Power-law penetration of surface doping into a graphene stack

Question

A semi-infinite stack of graphene layers with spacing c carries a dopant on its surface. The dopant moves the Fermi level of the top layer away from the Dirac point by the energy U₀.

(a) Set up the Thomas–Fermi equation for decoupled layers.
(b) Solve its continuum form. Show that the carrier density falls as (1 + z/z₀)⁻⁴ with depth z, and find z₀.
(c) Derive the local screening length, the charge below a given depth and the form of the deep tail.
(d) Bound the difference between the continuum solution and the solution for discrete layers.
(e) Evaluate the results for a model stack doped to U₀ = 0.5 eV by FeCl₃ on its surface.

Premises and conventions

P1. Geometry. The layers are planes of zero thickness at z = jc, with j = 0, 1, 2, … The z axis points into the stack, and j = 0 is the top layer. All quantities are uniform along the planes.

P2. Bands. Each layer has the conical bands E = E_D ± ħv_F k. Here E_D is the energy of the Dirac point, v_F is the Fermi velocity, and k is the magnitude of the in-plane wave vector measured from the centre of a valley. There are two spin states and two valleys, so the degeneracy is 4. A layer is neutral when its lower cone is full and its upper cone is empty.

P3. Decoupled layers. The states of different layers do not mix, so every layer keeps the bands of P2 with the same v_F. The layers act on one another through the electric field of their charges.

P4. Thomas–Fermi rule. The mean electrostatic potential φ at a layer shifts its bands rigidly by −eφ, where e > 0 is the elementary charge. Exchange and correlation are left out.

P5. Equilibrium. The temperature is zero, and all layers share one Fermi level E_F.

P6. Permittivity. For fields along z, the medium between the layers has the constant absolute permittivity ε = ε_r ε₀, in SI units. It describes the bound charge. The carriers added by doping are counted separately.

P7. Dopant. The dopant is a uniform sheet of fixed charge at z < 0, and none of it lies between the layers. Dopant and stack together are neutral. Far from the surface the layers are neutral, the field vanishes, and φ is set to zero.

The local Fermi energy is defined as U = E_D − E_F, so that U > 0 means hole doping. The symbol n denotes the number of holes minus the number of electrons per unit area of one layer, and the charge per unit area of that layer is +en. We take U₀ > 0, which corresponds to an acceptor on the surface. The equations for U derived below keep their form when U changes sign, so the result for a donor follows by reversing the signs of U and n.

Part (a). The Thomas–Fermi equation

Step 1. Carrier density of one layer.

Let U > 0. By P5 the states above E_F are empty. In the lower cone these are the states with E_D − ħv_F k > E_F, which fill a disc in k space of radius

k_F = U/(ħv_F).

A layer of unit area has 1/(2π)² wave vectors per unit area of k space, and by P2 each wave vector carries four states. The hole density is therefore

n = 4 · πk_F²/(2π)² = k_F²/π = U²/(πħ²v_F²).

For U < 0 the same count applies to electrons in the upper cone, and n is negative. The two cases combine into

n = U|U|/(πħ²v_F²).   (1)

The density of states per unit area at the Fermi level is the derivative

dn/dU = 2|U|/(πħ²v_F²).   (2)

It vanishes in a neutral layer.

Step 2. Fermi energy and electrostatic potential.

By P3 and P4 the Dirac point of layer j lies at its deep-stack value plus the shift −eφⱼ. Deep in the stack the layers are neutral (P7), so by (1) the Dirac point there coincides with E_F. Since E_F is the same in all layers (P5), the Dirac point of layer j lies at E_F − eφⱼ, and

Uⱼ = −eφⱼ.   (3)

An acceptor sheet is negatively charged. A negative potential near it gives U > 0, in agreement with the sign convention for holes.

Step 3. Gauss's law.

There is no free charge between two neighbouring layers, so the field there is uniform. Let Fⱼ be its z component between layers j and j + 1. With (3),

Fⱼ = −(φⱼ₊₁ − φⱼ)/c = (Uⱼ₊₁ − Uⱼ)/(ec).   (4)

Apply Gauss's law to a flat box that encloses unit area of layer j, for j ≥ 1. The outward flux of the displacement field is ε(Fⱼ − Fⱼ₋₁), and the enclosed free charge is enⱼ. Write the second difference as ΔUⱼ = Uⱼ₊₁ − 2Uⱼ + Uⱼ₋₁. Inserting (4) gives

ΔUⱼ = (e²c/ε) nⱼ.   (5)

Eliminating nⱼ with (1) closes the problem:

ΔUⱼ = Ac² Uⱼ|Uⱼ|,   where A = e²/(πεcħ²v_F²).   (6)

This is the Thomas–Fermi equation for discrete layers. It holds for j ≥ 1, with U₀ prescribed and Uⱼ → 0 as j → ∞.

The total number N of holes per unit area follows by summing (5) over j ≥ 1. The second differences telescope, and the term at infinity vanishes, leaving U₀ − U₁ on the left. Adding the density n₀ = U₀²/(πħ²v_F²) of the top layer gives

N = n₀ + ε(U₀ − U₁)/(e²c).   (7)

By neutrality (P7) the dopant sheet carries the charge −eN per unit area.

Step 4. Continuum form.

For a function U(z) with four continuous derivatives, Taylor's theorem gives

U(z + c) − 2U(z) + U(z − c) = c²U″(z) + (c⁴/12) U⁗(ξ),

where ξ lies between z − c and z + c, and primes denote derivatives with respect to z. The continuum approximation, which is a further premise of parts (b) and (c), drops the last term. Part (d) bounds the error this causes. Equation (6) becomes

U″ = A U|U|,   (8)

with U(0) = U₀, and with U → 0 and U′ → 0 as z → ∞ by P7.

Define the number of carriers per unit volume as ρ = n/c. Then (8) reads U″ = e²ρ/ε. By (3) this is Poisson's equation φ″ = −eρ/ε for the charge of each layer spread over a thickness c.

Part (b). Solution of the continuum equation

Step 5. First integral.

Multiply (8) by U′. The left side becomes the derivative of (U′)²/2. The right side becomes the derivative of A|U|³/3, because the derivative of |U|³ with respect to U is 3U|U|. Hence

(U′)²/2 − A|U|³/3 = constant.

Both terms vanish as z → ∞, so the constant is zero:

(U′)² = (2/3)A|U|³.   (9)

The signs of U and U′ must be fixed before taking the root. Suppose U vanished at some finite depth. By (9), U′ would vanish there too. The right side of (8) is a continuously differentiable function of U, so the uniqueness theorem for initial-value problems would then force U = 0 at every depth, contradicting U₀ > 0. Thus U is positive throughout.

By (9), U′ then has no zero and keeps one sign. Since U goes from U₀ to zero, that sign is negative:

U′ = −√[(2/3)A] U^(3/2).   (10)

Step 6. Second integration.

Separate the variables in (10) and integrate from the surface to depth z. The integral of U^(−3/2) is −2U^(−1/2), so

−2[U^(−1/2) − U₀^(−1/2)] = −√[(2/3)A] z.

Divide by −2 and multiply by √U₀:

√(U₀/U) = 1 + √(AU₀/6) z.

The coefficient of z is an inverse length, which we call 1/z₀. Squaring and inverting gives

U(z) = U₀ (1 + z/z₀)⁻²,   z₀ = √(6/(AU₀)).   (11)

With A from (6), z₀² = 6πεcħ²v_F²/(e²U₀), that is,

z₀ = (ħv_F/e) √(6πεc/U₀).   (12)

Step 7. Carrier density.

Insert (11) into (1) and divide by c. The density is proportional to the square of U, so the exponent doubles:

ρ(z) = ρ₀ (1 + z/z₀)⁻⁴,   ρ₀ = n₀/c = U₀²/(πħ²v_F²c).   (13)

Equations (12) and (13) are the required result. They hold under P1 to P7 and the continuum approximation of Step 4. At z = z₀ the Fermi energy has fallen to 1/4 of its surface value and the density to 1/16. Since z₀ is proportional to 1/√U₀, stronger doping gives a higher and narrower profile.

Check by substitution. Since U₀z₀² = 6/A, equation (11) can be written U = 6/[A(z + z₀)²]. Two differentiations give U″ = (6/A) · 6/(z + z₀)⁴, which equals AU², as (8) demands.

Check of dimensions. Both ħv_F and e²/ε have the dimension energy × length. Therefore z₀² = 6πc(ħv_F)²/[(e²/ε)U₀] is a squared length.

Part (c). Consequences of the continuum solution

Step 8. Local screening length.

Add a small change δU to the solution and keep the terms of (8) that are linear in it. This gives δU″ = 2UA δU. Writing the coefficient as 1/λ² defines the local screening length λ. By (2) and (6), 1/λ² is also equal to (e²/(εc)) dn/dU, so it is proportional to the local density of states. With U = 6/[A(z + z₀)²],

λ(z) = 1/√(2UA) = (z + z₀)/√12.   (14)

The logarithmic slope of (11) is

−U′/U = 2/(z + z₀) = 1/(√3 λ).

An exponential decay would need a constant logarithmic slope, and hence a constant λ. Here the density of states falls together with U, so λ grows linearly with depth. A logarithmic slope inversely proportional to z + z₀ integrates to a power of z + z₀, which accounts for the power law.

Step 9. Charge below a given depth.

Let Q(z) be the number of carriers per unit area below depth z. Integrating (13) from z to infinity gives

Q(z) = (ρ₀z₀/3)(1 + z/z₀)⁻³.   (15)

Gauss's law gives the same quantity from the field. Integrating U″ = e²ρ/ε from z to infinity and using (11),

Q(z) = −εU′/e² = [2εU₀/(e²z₀)](1 + z/z₀)⁻³.

The two prefactors agree if z₀² = 6εU₀/(e²ρ₀). With ρ₀ from (13), this condition is equation (12). At the surface,

Q(0) = n₀z₀/(3c) = √(2ε/(3πc)) U₀^(3/2)/(eħv_F).   (16)

By (15), 7/8 of Q(0) lies between z = 0 and z = z₀. By (16), the integrated charge grows as U₀^(3/2), more slowly than the density of the top layer, which grows as U₀².

Step 10. The deep tail.

As z/z₀ → ∞, the factor (1 + z/z₀) may be replaced by z/z₀. Using U₀z₀² = 6/A, the profiles approach

U ≈ 6/(Az²),   ρ ≈ πc(6εħv_F)²/(e⁴z⁴).   (17)

Neither expression contains U₀. In the continuum solution the deep tail is thus fixed by ε, c and v_F. Because z + z₀ > z, the solution lies below (17) at every depth.

How deep into the stack does the density still depend on the surface doping? The plot shows the profile (13) on logarithmic axes for U₀ = 0.5 eV, 0.1 eV and 0.02 eV, with the values assumed in part (e), v_F = 10⁶ m/s, c = 0.34 nm and ε_r = 3. The curves lie far apart near the surface, where ρ₀ is proportional to U₀², but each bends over around its own z₀ and, at depths of many z₀, approaches the common z⁻⁴ tail (17) from below.

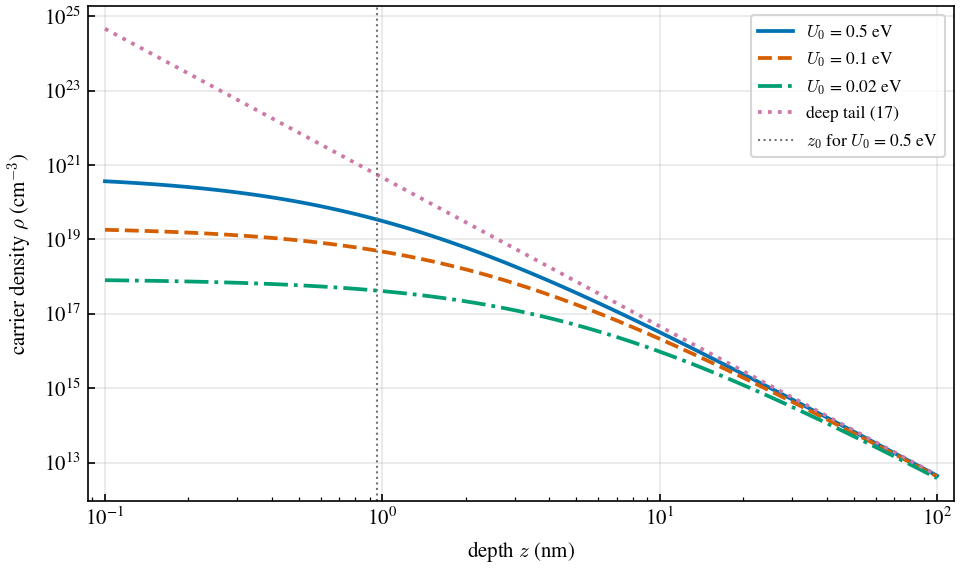

The depth z₁ at which U has fallen to a chosen level U_th < U₀ follows by inverting (11):

z₁ = z₀[√(U₀/U_th) − 1].   (18)

Part (d). Bounds for discrete layers

Step 11. Scaled equation and a comparison lemma.

Put uⱼ = Uⱼ/U₀ and s = z₀/c, so that s is the decay length counted in layer spacings. By (11), Ac²U₀ = 6/s², and (6) becomes

Δuⱼ = (6/s²) uⱼ|uⱼ| for j ≥ 1,   u₀ = 1,   uⱼ → 0.   (19)

The discrete problem therefore depends on the single parameter s.

Lemma. Let uⱼ solve (19), and let wⱼ be a sequence with w₀ = 1 and wⱼ → 0. If Δwⱼ ≥ (6/s²) wⱼ|wⱼ| for all j ≥ 1, then wⱼ ≤ uⱼ for all j. If the reverse inequality holds for all j ≥ 1, then wⱼ ≥ uⱼ for all j.

Proof. Take the first case and put dⱼ = wⱼ − uⱼ. Suppose that dⱼ is positive for some j. Since d₀ = 0 and dⱼ → 0, the sequence has a positive maximum at some index m ≥ 1. Neither neighbour exceeds the maximum, so Δdₘ ≤ 0. On the other hand, subtracting (19) from the inequality for w gives

Δdₘ ≥ (6/s²)(wₘ|wₘ| − uₘ|uₘ|) > 0,

because wₘ > uₘ and u|u| is a strictly increasing function of u. The two statements contradict each other, so dⱼ ≤ 0 for all j. The second case follows in the same way with dⱼ = uⱼ − wⱼ. A second solution of (19) would satisfy both cases at once, so the lemma also shows that the solution is unique.

Step 12. Trial sequences.

For x > 1, bringing the three terms to a common denominator gives

1/(x + 1)² − 2/x² + 1/(x − 1)² = (6x² − 2)/[x²(x² − 1)²] = (6/x⁴) R(x),

where

R(x) = [1 − 1/(3x²)]/(1 − 1/x²)².   (20)

In terms of t = 1/x², R equals 1 at t = 0 and has the derivative dR/dt = (5 − t)/[3(1 − t)³], which is positive for 0 ≤ t < 1. Hence R(x) is greater than 1, decreases as x increases, and tends to 1 as x → ∞.

Now take the trial sequence wⱼ = (1 + j/a)⁻² = a²/(a + j)², with a > 0. It satisfies w₀ = 1 and wⱼ → 0. Setting x = a + j in the identity above gives, for j ≥ 1,

Δwⱼ = (6/a²) R(a + j) wⱼ².   (21)

Lower bound. Choose a = s. Since R > 1, equation (21) gives Δwⱼ > (6/s²)wⱼ², and the first case of the lemma applies. This trial sequence is the continuum solution (11) sampled at z = jc.

Upper bound. Choose a = b, where b = s√R(s + 1). Then b > s, so b + j > s + 1 for j ≥ 1. Since R decreases, R(b + j) < R(s + 1) = b²/s². Equation (21) then gives Δwⱼ < (6/s²)wⱼ², and the second case of the lemma applies.

The two sequences are ordered, they meet the boundary conditions, and the right side of (19) is continuous in uⱼ. The theorem of lower and upper solutions therefore ensures that a solution exists between them. Restoring the units and using (1),

U₀(1 + j/s)⁻² ≤ Uⱼ ≤ U₀(1 + j/b)⁻²,
n₀(1 + j/s)⁻⁴ ≤ nⱼ ≤ n₀(1 + j/b)⁻⁴.   (22)

Step 13. What the bounds imply.

Both bounds on nⱼ fall as j⁻⁴ at large j. The exponent −4 thus holds for discrete layers as well, at any value of s.

The ratio of the upper to the lower bound on Uⱼ is (b²/s²)[(s + j)/(b + j)]², which is less than b²/s² = R(s + 1). With U(jc) denoting the continuum value,

1 ≤ Uⱼ/U(jc) < R(s + 1).   (23)

The corresponding ratio of densities lies between 1 and R(s + 1)². Expanding (20) gives R(s + 1) − 1 ≈ 5/(3s²) for large s. The relative error of the continuum solution therefore vanishes at all depths together as c/z₀ → 0.

For the total charge, use ε/(e²c) = n₀s²/(6U₀), which follows from (1), (6) and Ac²U₀ = 6/s². Equation (7) becomes N = n₀[1 + (s²/6)(1 − u₁)]. Inserting the bounds (22) for j = 1,

1 + (s²/6)[1 − (1 + 1/b)⁻²] ≤ N/n₀ ≤ 1 + (s²/6)[1 − (1 + 1/s)⁻²].   (24)

This layer sum differs from the integral Q(0). The function (1 + j/s)⁻⁴ is convex, so the trapezoidal rule with unit steps overestimates its integral from zero to infinity. That rule gives the top layer the weight 1/2, whereas N counts it in full. Together with the lower bound in (22), this gives N > Q(0) + n₀/2. The charge of the dopant sheet is accordingly taken from (24).

Part (e). Numerical illustration

The surface Fermi energy is given as U₀ = 0.5 eV. The FeCl₃ is represented by the charge sheet of P7 and is assumed to act as an acceptor. The assumed parameters of the model stack are v_F = 10⁶ m/s, c = 0.34 nm and ε_r = 3. All the following values are results for this model.

The two constants of dimension energy × length are

ħv_F = 0.658 eV nm,   e²/ε = 6.03 eV nm.

Equation (6) gives A = 13.0 eV⁻¹ nm⁻². The decay length (12) is then

z₀ = 0.960 nm,   s = z₀/c = 2.82.

By (1) and (13), the surface densities are

n₀ = 1.84 × 10¹³ cm⁻²,   ρ₀ = 5.40 × 10²⁰ cm⁻³.

For the discrete bounds, (20) gives R(s + 1) = 1.126, and hence b = 2.99. By (23), the Fermi energy of any layer exceeds its continuum value by less than 12.6 %, and its density by less than 26.8 %.

The list below evaluates (22). In each range the first value is the continuum result, and the second is the upper bound for discrete layers.

j = 1, z = 0.34 nm: U from 273 to 281 meV; n from 5.46 × 10¹² to 5.80 × 10¹² cm⁻².

j = 2, z = 0.68 nm: U from 171 to 180 meV; n from 2.15 × 10¹² to 2.37 × 10¹² cm⁻².

j = 3, z = 1.02 nm: U from 117 to 125 meV; n from 1.01 × 10¹² to 1.14 × 10¹² cm⁻².

j = 4, z = 1.36 nm: U from 85.6 to 91.7 meV; n from 5.38 × 10¹¹ to 6.17 × 10¹¹ cm⁻².

j = 10, z = 3.40 nm: U from 24.2 to 26.6 meV; n from 4.31 × 10¹⁰ to 5.18 × 10¹⁰ cm⁻².

The continuum integral (16) is Q(0) = 1.73 × 10¹³ cm⁻². By (24), the total number of holes in the discrete stack lies between 2.90 × 10¹³ and 2.95 × 10¹³ cm⁻², above Q(0) + n₀/2 = 2.65 × 10¹³ cm⁻² as Step 13 requires. The top layer holds between 62.4 % and 63.2 % of these holes.

For a chosen level U_th = 0.1 eV, equation (18) gives z₁ = 1.19 nm, which falls between layers 3 and 4. The lower bound for layer 3 lies above U_th and the upper bound for layer 4 lies below it, so the discrete stack gives the same count as the continuum solution. Surface doping to 0.5 eV thus holds four layers of the model stack, j = 0 to 3, at Fermi energies above 0.1 eV, within a continuum density profile ρ₀(1 + z/z₀)⁻⁴ of decay length z₀ = 0.960 nm.